\section*{Threshold and overhead from a two-way datapath}

I want the threshold voltage $V_T$ and the capacitance overhead $h$ of a model adder-comparator datapath. A single unit runs at its maximum rate from a supply $V$. A version with $N=2$ parallel units sustains the same throughput down to a supply $U$, where it draws a fraction $r$ of the original switching power. The readings, made for this exercise and rounded, are
\begin{equation}
\begin{aligned}
V&=(5.00\pm0.01)\ \mathrm{V},\\
U&=(3.09\pm0.02)\ \mathrm{V},\\
r&=0.439\pm0.004.
\end{aligned}
\end{equation}
I treat the uncertainties as standard deviations of independent reading errors.

\paragraph{Model.}
I assume that a gate moves a charge proportional to $V$ with a current proportional to $(V-V_T)^2$. The path delay is then $KV/(V-V_T)^2$ for $V>V_T$, with $K$ and $V_T$ common to both designs. Operations are independent and shared equally. Routing and multiplexing add a fraction $h$ to the switched capacitance but no delay. Each unit may therefore be $N$ times slower:
\begin{equation}\label{eq:delay}
\frac{U}{(U-V_T)^2}=\frac{NV}{(V-V_T)^2},\qquad U>V_T .
\end{equation}
With throughput $f$ and switching energy $CV^2$ per operation, the single unit draws $CV^2f$. The parallel units together draw $N(1+h)CU^2(f/N)$, so
\begin{equation}\label{eq:power}
r=(1+h)\left(\frac{U}{V}\right)^2 .
\end{equation}

\paragraph{Inversion.}
The positive square root of \eqref{eq:delay} gives $U-V_T=s(V-V_T)$ with $s=\sqrt{U/(NV)}$. Hence
\begin{equation}\label{eq:inverse}
V_T=\frac{U-sV}{1-s},\qquad h=r\left(\frac{V}{U}\right)^2-1 .
\end{equation}
The readings satisfy $V/N<U<V$, which ensures $0<V_T<U$. I find $s=0.5559$, $V_T=0.699$~V and $h=0.149$. The power saving is 56.1\%; without overhead it would be 61.8\%.

\paragraph{Errors.}
I work to first order in the reading errors. The logarithmic differential of \eqref{eq:delay} is
\begin{equation}
\frac{2(V-U)\,dV_T}{(U-V_T)(V-V_T)}
=\frac{U+V_T}{U-V_T}\frac{dU}{U}-\frac{V+V_T}{V-V_T}\frac{dV}{V}.
\end{equation}
Solving for $dV_T$, and differentiating \eqref{eq:power} likewise, I obtain
\begin{equation}\label{eq:diff}
dV_T=A\frac{dU}{U}-B\frac{dV}{V},\qquad
\frac{dh}{1+h}=\frac{dr}{r}-2\frac{dU}{U}+2\frac{dV}{V},
\end{equation}
where
\begin{equation}
A=\frac{(U+V_T)(V-V_T)}{2(V-U)},\qquad
B=\frac{(V+V_T)(U-V_T)}{2(V-U)} .
\end{equation}
Here $A=4.27$~V and $B=3.57$~V. Writing $\epsilon_x=\sigma_x/x$ for relative standard deviations, I average the products of \eqref{eq:diff}; independence removes the cross terms:
\begin{equation}
\begin{aligned}
\sigma_{V_T}^2&=A^2\epsilon_U^2+B^2\epsilon_V^2,\\
\sigma_h^2&=(1+h)^2\left(\epsilon_r^2+4\epsilon_U^2+4\epsilon_V^2\right),\\
\operatorname{cov}(V_T,h)&=-2(1+h)\left(A\epsilon_U^2+B\epsilon_V^2\right).
\end{aligned}
\end{equation}
The result is
\begin{equation}
V_T=(0.699\pm0.029)\ \mathrm{V},\qquad
h=0.149\pm0.019,
\end{equation}
with correlation coefficient -0.83: reading $U$ too high raises the inferred threshold and lowers the inferred overhead. The values I assumed to generate the readings, $V_T=0.7$~V and $h=0.15$, lie within one standard deviation.

A relative error in $U$ is magnified by $A/V_T=6.1$ in $V_T$ and by $2(1+h)/h=15$ in $h$. This reading supplies 94\% and 63\% of the respective variances, so I would improve it first.

The inferred overhead falls steeply as the reading $U$ increases, while the inferred threshold rises more gently. I plot both from \eqref{eq:inverse}, divided by the generating values $V_T=0.7$~V and $h=0.15$, holding $V=5.00$~V, $r=0.439$ and $N=2$ fixed. The vertical lines lie one standard deviation either side of the actual reading; an error of that size shifts $V_T$ by about 4\% and $h$ by about 10\%, in opposite directions.

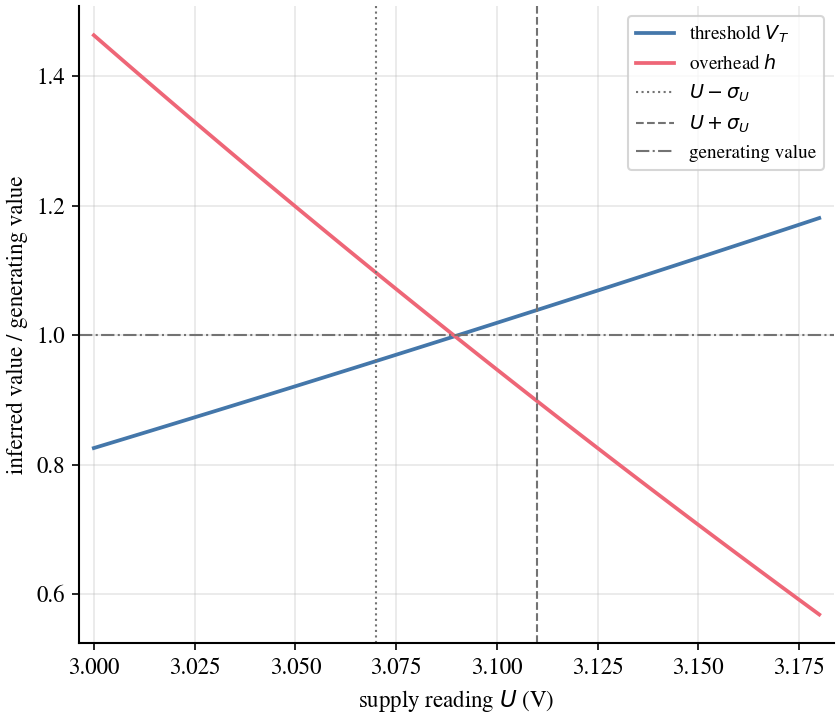

\paragraph{A check on the delay law.}
Two equations fixed two unknowns, leaving no residual to test the model. I therefore predict the supply $U'$ of a four-way version, taking the root of \eqref{eq:delay} above $V_T$:
\begin{equation}
U'=V_T+\frac b2+\sqrt{\frac{b^2}{4}+bV_T},\qquad b=\frac{(V-V_T)^2}{4V}.
\end{equation}
The first relation in \eqref{eq:diff} also holds for this version, with coefficients $A'$ and $B'$ evaluated at $U'$. Equating the two expressions for $dV_T$ gives
\begin{equation}
\frac{dU'}{U'}=\frac{A}{A'}\frac{dU}{U}+\frac{B'-B}{A'}\frac{dV}{V}.
\end{equation}
Adding both contributions in quadrature, I predict $U'=(2.09\pm0.03)$~V. This value does not involve $h$, so a four-way reading would test the delay law even if the overhead changed with $N$.